\section*{Does the ripple criterion survive a saturating gain?}

The ripple criterion for a Fabry--Perot amplifier uses one number, the single-pass power gain $G_s$, twice: once at a transmission peak and once at a valley. The two states hold different optical powers, so a gain that saturates cannot be the same in both. I want to know what this does to the ripple.

\subsection*{The result, and where constant gain enters}

Conventions: $R_1$ and $R_2$ are the power reflectivities of the input and output facets, which are lossless, so each transmits $1-R_i$. The single-pass phase $\phi$ includes half of the sum of the two reflection phases. $P_{\rm in}$ is the power incident on facet 1 in the guided mode. I define the loop gain
\begin{equation}
g = G_s\sqrt{R_1R_2}, \qquad g<1 .
\end{equation}
A round trip multiplies the field by $g\,e^{2i\phi}$. Summing the round trips gives the forward power just inside facet 1,
\begin{equation}
P_+(0)=\frac{(1-R_1)P_{\rm in}}{D},\qquad D=|1-g e^{2i\phi}|^2=(1-g)^2+4g\sin^2\phi ,
\label{eq:inside}
\end{equation}
and one more pass followed by transmission through facet 2 gives
\begin{equation}
G=\frac{(1-R_1)(1-R_2)\,G_s}{(1-g)^2+4g\sin^2\phi}.
\label{eq:airy}
\end{equation}
With $G_s$ held fixed, the peak has $\sin\phi=0$ and the valley has $\sin^2\phi=1$. Their ratio is
\begin{equation}
r=\left(\frac{1+g}{1-g}\right)^2 .
\label{eq:ripple}
\end{equation}
Setting $10\log_{10} r$ equal to 3 dB gives the threshold
\begin{equation}
g_c=\frac{10^{3/20}-1}{10^{3/20}+1},
\end{equation}
which is 0.171. The ripple stays below 3 dB for $g<g_c$.

The assumption enters at the division that leads to \eqref{eq:ripple}. There I cancel $G_s$ between peak and valley and put the same $g$ in both denominators. Both moves need $G_s$ to be independent of the power in the cavity.

\subsection*{Dropping it: a power balance for the single-pass gain}

I take a steady signal and a gain coefficient that saturates with the total guided power,
\begin{equation}
\gamma(z)=\frac{\gamma_0}{1+(P_++P_-)/P_s},
\end{equation}
where $P_+$ and $P_-$ are the forward and backward powers and $P_s$ is the power that halves the gain coefficient. My premises are no internal loss, the same $\gamma$ for both directions, and carriers that average over the standing-wave pattern, so that the interference term drops out of the saturation. The unsaturated single-pass gain is $G_0=e^{\gamma_0L}$, the same at peak and valley.

Since $dP_+/dz=\gamma P_+$ and $dP_-/dz=-\gamma P_-$, I can write
\begin{equation}
\gamma+\frac{1}{P_s}\frac{d}{dz}\left(P_+-P_-\right)=\gamma_0 .
\end{equation}
This integrates over the length without approximation. With $P_+(L)=G_sP_+(0)$, $P_-(L)=R_2P_+(L)$ and $P_-(0)=G_sP_-(L)$, I get
\begin{equation}
\ln G_s+\frac{P_+(0)}{P_s}(G_s-1)(1+R_2G_s)=\ln G_0 .
\end{equation}
The factor $1+R_2G_s$ counts the reflected wave, which extracts power on its way back. Inserting \eqref{eq:inside} and writing $p=P_{\rm in}/P_s$,
\begin{equation}
\ln\frac{G_0}{G_s}=\frac{p\,(1-R_1)(G_s-1)(1+R_2G_s)}{D}.
\label{eq:balance}
\end{equation}
The loop gain inside $D$ is the saturated one. Any index change caused by the carriers is part of $\phi$. It changes the wavelength at which a given $\phi$ occurs, but not the value of $G$ that belongs to that $\phi$.

\subsection*{Are the peak and valley still where I put them?}

I have to check this before comparing the two phases. Using \eqref{eq:airy}, the balance becomes
\begin{equation}
\ln G_s=\ln G_0-p\,G\,h(G_s),\qquad h(G_s)=\frac{(1-1/G_s)(1+R_2G_s)}{1-R_2}.
\label{eq:h}
\end{equation}
For $G_0>1$ this requires $1<G_s<G_0$, and in that range $h$ is positive and rises with $G_s$. At fixed phase, \eqref{eq:airy} gives
\begin{equation}
\frac{d\ln G}{d\ln G_s}=\frac{1-g^2}{D}>0 .
\end{equation}
Now let $\sin^2\phi$ increase, and suppose $G_s$ did not rise. Then $G$ would fall and $h$ would not rise, so the right side of \eqref{eq:h} would go up while the left side did not. That is a contradiction, so $G_s$ rises away from resonance. Solving \eqref{eq:h} for $G$ gives $G=\ln(G_0/G_s)/(p\,h)$, which falls as $G_s$ rises. The peak therefore stays at $\sin\phi=0$ and the valley at $\sin^2\phi=1$, and the single-pass gain is lower at the peak than at the valley.

This also fixes the sign of the whole effect. Let $g_v$ be the saturated loop gain at the valley. Raising the peak's single-pass gain to the valley's value would raise the peak, so the true ripple is less than $[(1+g_v)/(1-g_v)]^2$. As $g_v$ is below its unsaturated value, the true ripple is less than the unsaturated one. Within these premises, saturation lowers the ripple at every input power.

\subsection*{First correction}

From here on $g$ stands for the unsaturated loop gain $G_0\sqrt{R_1R_2}$. To first order in $p$, I replace $G_s$ by $G_0$ on the right of \eqref{eq:balance} and collect the phase-independent factors in
\begin{equation}
q=p\,(1-R_1)(G_0-1)(1+R_2G_0).
\label{eq:q}
\end{equation}
Then $\ln G_s$ falls by
\begin{equation}
u_{\rm pk}=\frac{q}{(1-g)^2},\qquad u_{\rm val}=\frac{q}{(1+g)^2}.
\end{equation}
The cavity turns these into changes of $\ln G$ through the slopes
\begin{equation}
A_{\rm pk}=\frac{1+g}{1-g},\qquad A_{\rm val}=\frac{1-g}{1+g}.
\end{equation}
The logarithm of the ripple therefore changes by
\begin{equation}
\Delta\ln r=-\left(A_{\rm pk}u_{\rm pk}-A_{\rm val}u_{\rm val}\right)
=-\,\frac{8g(1+g^2)}{(1-g^2)^3}\,q .
\label{eq:main}
\end{equation}

I was tempted by a shortcut: take the mean compressed gain and put it into \eqref{eq:ripple}. To see what that captures, I split the bracket in \eqref{eq:main} as
\begin{equation}
(A_{\rm pk}-A_{\rm val})\frac{u_{\rm pk}+u_{\rm val}}{2}
+\frac{A_{\rm pk}+A_{\rm val}}{2}(u_{\rm pk}-u_{\rm val}).
\end{equation}
The first term is the shortcut, because $A_{\rm pk}-A_{\rm val}=4g/(1-g^2)$ is the derivative of $\ln r$ with respect to $\ln G_s$. The second term is the extra compression of the peak. Each works out to
\begin{equation}
\frac{4g(1+g^2)}{(1-g^2)^3}\,q ,
\end{equation}
so the shortcut finds half of the first-order correction, whatever the value of $g$.

For small $g$ the unsaturated $\ln r$ tends to $4g$ and the correction to $-8gq$. The ripple in decibels then shrinks by the fraction $2q$.

\subsection*{Size in a 30 dB amplifier}

I now take an antireflection-coated amplifier for 1.55 $\mu$m with an unsaturated single-pass gain of 30 dB. I give it equal facets that sit right on the 3 dB threshold, so $R_1=R_2=g_c/G_0$, which is 0.0171 \%. For the model I assume $P_s$ = 10 mW and an input of 0.5 $\mu$W.

Equation \eqref{eq:q} gives $q$ = 0.0585. To first order the peak loses 0.522 dB of gain and the valley loses 0.131 dB. The ripple falls by the difference, 0.391 dB, from 3 dB to 2.61 dB. The mean-gain shortcut would have given a fall of 0.195 dB.

To see how far first order can be trusted here, I solve \eqref{eq:balance} numerically at the two phases, for this input and for two other assumed ones:

\begin{center}
\begin{tabular}{cccc}
\hline
$P_{\rm in}$ ($\mu$W) & $q$ & ripple fall, first order (dB) & ripple fall, full balance (dB)\\
\hline
0.1 & 0.0117 & 0.0782 & 0.0754\\
0.5 & 0.0585 & 0.391 & 0.331\\
1 & 0.117 & 0.782 & 0.579\\
\hline
\end{tabular}
\end{center}

In all three rows the first-order fall is the larger of the two. At 0.5 $\mu$W the full balance leaves a ripple of 2.67 dB.

Solving \eqref{eq:balance} at the peak and the valley can be repeated over a continuous range of input power, and the plot shows the resulting ripple beside the first-order one, with $G_0$ held at 30 dB, $R_1=R_2$ at 0.0171 \% and $P_s$ at 10 mW. Both curves leave the constant-gain value of 3 dB together and fall as the input grows. The full balance bends away above the first-order line, and the gap between them widens with power.

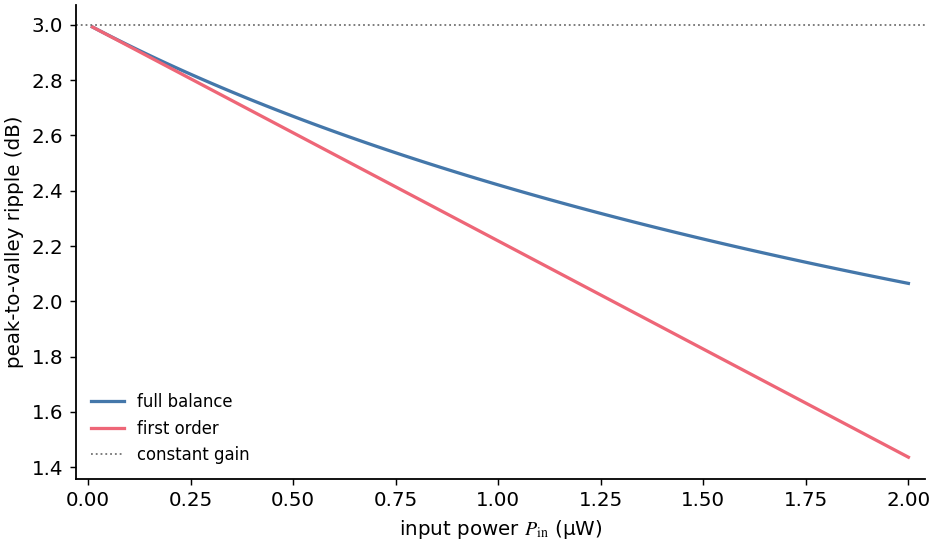

\subsection*{What happens to the criterion}

At fixed $G_0$ and $P_{\rm in}$, the threshold moves until the extra unsaturated ripple cancels \eqref{eq:main}. Since $d\ln r/dg=4/(1-g^2)$, the condition on the unsaturated loop gain becomes, to first order in $p$,
\begin{equation}
G_0\sqrt{R_1R_2}<g_c\left[1+\frac{2q(1+g_c^2)}{(1-g_c^2)^2}\right],
\label{eq:newcrit}
\end{equation}
with $q$ evaluated at the old threshold. For the model amplifier at 0.5 $\mu$W the limit moves from 0.171 to 0.193, and the allowed facet reflectivity from 0.0171 \% to 0.0193 \%. Putting the new reflectivity back into the full balance returns a ripple of 3.00 dB.

I would not spend this margin on a cheaper coating if the input power can drop. The bracket in \eqref{eq:newcrit} tends to 1 as $P_{\rm in}$ tends to zero, and the full ripple then rises back to \eqref{eq:ripple}. The constant-gain criterion, evaluated with the unsaturated $G_0$, is the one that guarantees the limit at every input power under the premises above.

The same correction matters if I infer the loop gain from a measured ripple. A saturating probe makes the coating look better than it is. In this model, to keep the first-order error of the ripple at 0.1 dB, the probe power must be held to 0.128 $\mu$W.